\section*{Carrier heating and channel noise in a short MOSFET}

\textbf{Lecturer.} Premises first. The device is a model silicon nMOSFET in strong inversion, with channel length $L=$ 100 nm and gate overdrive $V_{GT}=$ 0.3 V. The coordinate $x$ runs from source to drain, $V(x)$ is the channel potential, and $E=dV/dx$ is positive. The current is drift current, and the inversion charge per area has magnitude $C(V_{GT}-V)$. With width $W$ and low-field mobility $\mu_0$, define
\begin{equation}
g(V)=W\mu_0C\,(V_{GT}-V).
\end{equation}
The electron speed follows
\begin{equation}
v=\frac{\mu_0E}{1+E/E_c}\quad (E\le E_c),\qquad v=v_{\rm sat}=\frac{\mu_0E_c}{2}\quad (E>E_c),
\label{eq:vel}
\end{equation}
with an assumed $E_c=$ 50000 V/cm.

\textbf{Student.} And the heating?

\textbf{Lecturer.} We treat two laws for the electron temperature, at lattice temperature $T$:
\begin{equation}
\text{linear: } T_e=T\left(1+\frac{E}{E_h}\right),\qquad
\text{quadratic: } T_e=T\left(1+\frac{E^2}{E_h^2}\right),
\label{eq:heat}
\end{equation}
with an assumed $E_h=$ 50000 V/cm in both. The local noise current $h(x)$ has the one-sided spectral density
\begin{equation}
S_h(x,x')=4k_BT_e\,W\mu C(V_{GT}-V)\,\delta(x-x'),\qquad \mu=v/E .
\label{eq:source}
\end{equation}
This fixes the convention for $T_e$: it multiplies the ratio $v/E$, not the slope $dv/dE$. Frequencies are low enough for the channel to respond quasi-statically, and the terminal voltages carry no noise. The noise factor is
\begin{equation}
\gamma=\frac{S_{id}}{4k_BT\,g_{d0}},\qquad g_{d0}=\frac{g(0)}{L},
\end{equation}
where $g_{d0}$ is the channel conductance at $V_{DS}=0$.

\subsection*{The wrong attempt}

\textbf{Lecturer.} Now put your solution on the board. It is wrong, and we will label it so before we look for the faulty line.

\textbf{Student.} Under protest. I start from the channel current,
\begin{equation}
I_D=g(V)\,\frac{dV}{dx}\qquad\text{(wrong attempt)}.
\label{eq:fault}
\end{equation}
A local source $h$ changes the current by $i$ and the potential by $\delta V$. To first order, $i-h=d(g\,\delta V)/dx$. Since $\delta V$ vanishes at source and drain, integration gives $i=L^{-1}\int_0^L h\,dx$. Hence
\begin{equation}
S_{id}=\frac{4k_B}{L^2}\int_0^L T_e\,g\,dx\qquad\text{(wrong attempt)}.
\end{equation}
For the linear law I use $gE=I_D$, so that $\int gE\,dx=I_DL$. For the quadratic law, $\int gE^2dx=I_DV_{DS}$. Heating therefore adds
\begin{equation}
\Delta S_{id}=\frac{4k_BT\,I_D}{E_hL}\quad\text{or}\quad
\Delta S_{id}=\frac{4k_BT\,I_DV_{DS}}{(E_hL)^2}.
\label{eq:cm}
\end{equation}
In saturation I set $V_{DS}=V_{GT}$ and $I_D=g_{d0}V_{GT}/2$. The part without heating gives $2/3$, so
\begin{equation}
\gamma_{\rm lin}=\frac23+\frac{V_{GT}}{2E_hL}=0.967,\qquad
\gamma_{\rm quad}=\frac23+\frac{V_{GT}^2}{2E_h^2L^2}=0.847\qquad\text{(wrong here)}.
\label{eq:wrong}
\end{equation}
Every integral is correct. Where is the mistake?

\subsection*{The symptom}

\textbf{Lecturer.} The integrals are correct, and the formulas hold for a channel of constant mobility. Ask how fast your electrons move. Integrate your current equation in saturation.

\textbf{Student.} I get $(V_{GT}-V)^2=V_{GT}^2(1-x/L)$, and from that
\begin{equation}
E(x)=\frac{V_{GT}}{2L\sqrt{1-x/L}} .
\end{equation}

\textbf{Lecturer.} Your speed is $\mu_0E$. Compare it with $v_{\rm sat}=\mu_0E_c/2$.

\textbf{Student.} It is larger wherever $1-x/L<(V_{GT}/E_cL)^2$. That is the last 36 per cent of the channel. So my electrons break the speed limit we started from. But $\gamma$ is a ratio. If the current comes out too large, why doesn't the excess divide out?

\textbf{Lecturer.} Because the denominator $g_{d0}$ belongs to $V_{DS}=0$, where $E=0$ and $\mu=\mu_0$. Mobility reduction changes the numerator and leaves the denominator alone.

\subsection*{The faulty line}

\textbf{Student.} Then the faulty line is \eqref{eq:fault}.

\textbf{Lecturer.} Yes. It sets $v=\mu_0E$ at every field. You let the field raise $T_e$, but you did not let the same field lower $\mu$. The first enters $S_{id}$ through \eqref{eq:heat}, the second through \eqref{eq:vel}, and you counted one of the two.

\subsection*{The mended derivation}

\textbf{Student.} So I replace $g$ by $g/(1+E/E_c)$ in my noise integral and I am done?

\textbf{Lecturer.} That mends the source but not its path to the terminals. A disturbance $\delta V$ also changes the field, and with it the mobility. Begin with the steady current:
\begin{equation}
I_D=\frac{gE}{1+E/E_c}\quad\Longrightarrow\quad I_D\,dx=\left(g-\frac{I_D}{E_c}\right)dV .
\label{eq:steady}
\end{equation}
Integrating from source to drain gives
\begin{equation}
I_D=\frac{1}{L+V_{DS}/E_c}\int_0^{V_{DS}}g\,dV .
\end{equation}
Saturation begins when the field at the drain reaches $E_c$. There $I_D=g(V_{DS})E_c/2$, and equating the two currents yields
\begin{equation}
V_{D\rm sat}=\frac{V_{GT}\,E_cL}{V_{GT}+E_cL}.
\end{equation}
Here this is 0.188 V. We evaluate the noise as $V_{DS}$ rises to this value, so that $E\le E_c$ along the whole channel.

\textbf{Student.} Now the source $h$. The drift part of the current is $I_D+i-h$, so I write
\begin{equation}
(I_D+i-h)\left(1+\frac{E+\delta E}{E_c}\right)=g(V+\delta V)\,(E+\delta E),\qquad \delta E=\frac{d\,\delta V}{dx}.
\end{equation}

\textbf{Lecturer.} Keep first-order terms and collect the derivative:
\begin{equation}
(i-h)\left(1+\frac{E}{E_c}\right)=\frac{d}{dx}\left[\left(g-\frac{I_D}{E_c}\right)\delta V\right].
\end{equation}
The bracket vanishes at both ends because $\delta V$ does. Therefore
\begin{equation}
i=\frac{\displaystyle\int_0^L h\left(1+\frac{E}{E_c}\right)dx}{L+V_{DS}/E_c}.
\label{eq:transfer}
\end{equation}

\textbf{Student.} The weight $1+E/E_c$ favours the high-field end. That raises the noise, although you said that mobility reduction opposes heating.

\textbf{Lecturer.} Look at all the factors. The source \eqref{eq:source} contains $\mu=\mu_0/(1+E/E_c)$, the squared weight contributes $(1+E/E_c)^2$, and the squared denominator divides everything:
\begin{equation}
S_{id}=\frac{4k_B}{(L+V_{DS}/E_c)^2}\int_0^L T_e\,g\left(1+\frac{E}{E_c}\right)dx .
\label{eq:sid}
\end{equation}
The net sign comes from the integral, so let us do it. Set
\begin{equation}
a=\frac{V_{GT}}{V_{GT}+E_cL},\qquad \eta=\frac{E_c}{E_h},\qquad u=\frac{V_{GT}-V}{V_{GT}} .
\end{equation}
At the onset of saturation $u$ runs from 1 at the source to $a$ at the drain, and $V_{D\rm sat}=aE_cL$. With $I_D=g(0)\,aE_c/2$, equation \eqref{eq:steady} gives
\begin{equation}
\frac{E}{E_c}=\frac{a}{2u-a},\qquad 1+\frac{E}{E_c}=\frac{2u}{2u-a}.
\end{equation}

\textbf{Student.} Then I replace $dx$ by $dV/E$, and the factor $2u-a$ cancels:
\begin{equation}
\gamma=\frac{1}{(1-a)(1+a)^2}\int_a^1 2u^2\,\frac{T_e}{T}\,du .
\end{equation}

\textbf{Lecturer.} Insert the heating laws. For the linear law the extra integrand is $2u^2\eta a/(2u-a)$, and
\begin{equation}
\frac{2u^2}{2u-a}=u+\frac a2+\frac{a^2}{2(2u-a)} .
\end{equation}
The result is
\begin{equation}
\gamma_{\rm lin}=\frac{1}{(1+a)^2}\left\{\frac23(1+a+a^2)+\eta a\left[\frac{1+2a}{2}+\frac{a^2}{4(1-a)}\ln\frac{2-a}{a}\right]\right\}.
\label{eq:lin}
\end{equation}
For the quadratic law,
\begin{equation}
\frac{2u^2}{(2u-a)^2}=\frac12+\frac{a}{2u-a}+\frac{a^2}{2(2u-a)^2},
\end{equation}
which leads to
\begin{equation}
\gamma_{\rm quad}=\frac{1}{(1+a)^2}\left\{\frac23(1+a+a^2)+\eta^2a^2\left[\frac12+\frac{a}{2(1-a)}\ln\frac{2-a}{a}+\frac{a}{2(2-a)}\right]\right\}.
\label{eq:quad}
\end{equation}

\textbf{Student.} Do my formulas survive anywhere?

\textbf{Lecturer.} Let $E_c\to\infty$ at fixed $E_h$. Then $a\to0$ while $\eta a\to V_{GT}/(E_hL)$, and both results in \eqref{eq:wrong} return. They are the constant-mobility limit.

The limit $E_c\to\infty$ at fixed $E_h$ is drawn here, with $\gamma$ from \eqref{eq:lin} and \eqref{eq:quad} plotted against $E_c$ for $L=$ 100 nm, $V_{GT}=$ 0.3 V and $E_h=$ 50000 V/cm. Both curves rise towards your values from \eqref{eq:wrong}, the horizontal lines. At our assumed $E_c$, the vertical line, both are still well below them.

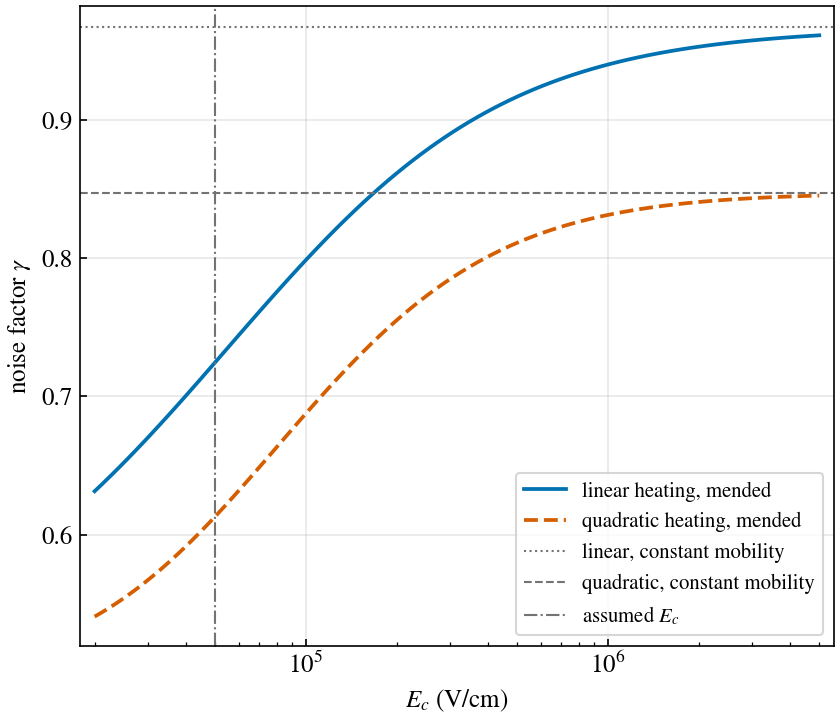

\subsection*{Don't the two effects cancel?}

\textbf{Student.} One more objection. You chose $E_h=E_c$. With the linear law, $T_e\mu=T\mu_0$ at every point. The source \eqref{eq:source} is then the same function of $V$ as in a cool channel of constant mobility. So heating and mobility reduction cancel, and $\gamma$ must be $2/3$.

\textbf{Lecturer.} They cancel in the source at a given $V$. They do not cancel in the potential profile or in the transfer \eqref{eq:transfer}. Expand \eqref{eq:lin} for small $V_{GT}/(E_cL)$ at fixed $\eta$:
\begin{equation}
\gamma_{\rm lin}\simeq\frac23+\frac{V_{GT}}{2E_hL}-\frac{2V_{GT}}{3E_cL}.
\end{equation}
The second term is your heating term. The third is the opposing term that you left out. For $E_h=E_c$ it is the larger of the two, so in this limit $\gamma$ lies below $2/3$.

\textbf{Student.} And in our device?

\textbf{Lecturer.} Here $a=$ 0.375, and we use the full expressions. Mobility reduction alone, with $T_e=T$, gives $\gamma=$ 0.534. With heating included,
\begin{equation}
\gamma_{\rm lin}=0.724,\qquad \gamma_{\rm quad}=0.613.
\end{equation}

\subsection*{The size of the error}

\textbf{Student.} So with the linear law I had 0.967 instead of 0.724, which is too high by 33 per cent. With the quadratic law I had 0.847 instead of 0.613, too high by 38 per cent.

\textbf{Lecturer.} The same percentages apply to $S_{id}$, because $4k_BTg_{d0}$ is common to both calculations. Now split the error for the linear law.

\textbf{Student.} My heating term was 0.300. In the mended result heating adds 0.190. The part without heating also falls, from $2/3$ to 0.534. Both changes push $\gamma$ down.

\textbf{Lecturer.} And the quadratic law?

\textbf{Student.} There even the sign of the departure from $2/3$ was wrong. I predicted a rise above $2/3$, and the mended value lies below it.

\textbf{Lecturer.} These numbers belong to the model, with its assumed $E_c$ and $E_h$. Within it, a value of $\gamma$ near $2/3$ does not show that the electrons are cool: with the linear law the electrons at the drain end have $T_e=(1+\eta)T$, which is $2T$ for $E_h=E_c$, and yet $\gamma$ exceeds $2/3$ by 8.7 per cent.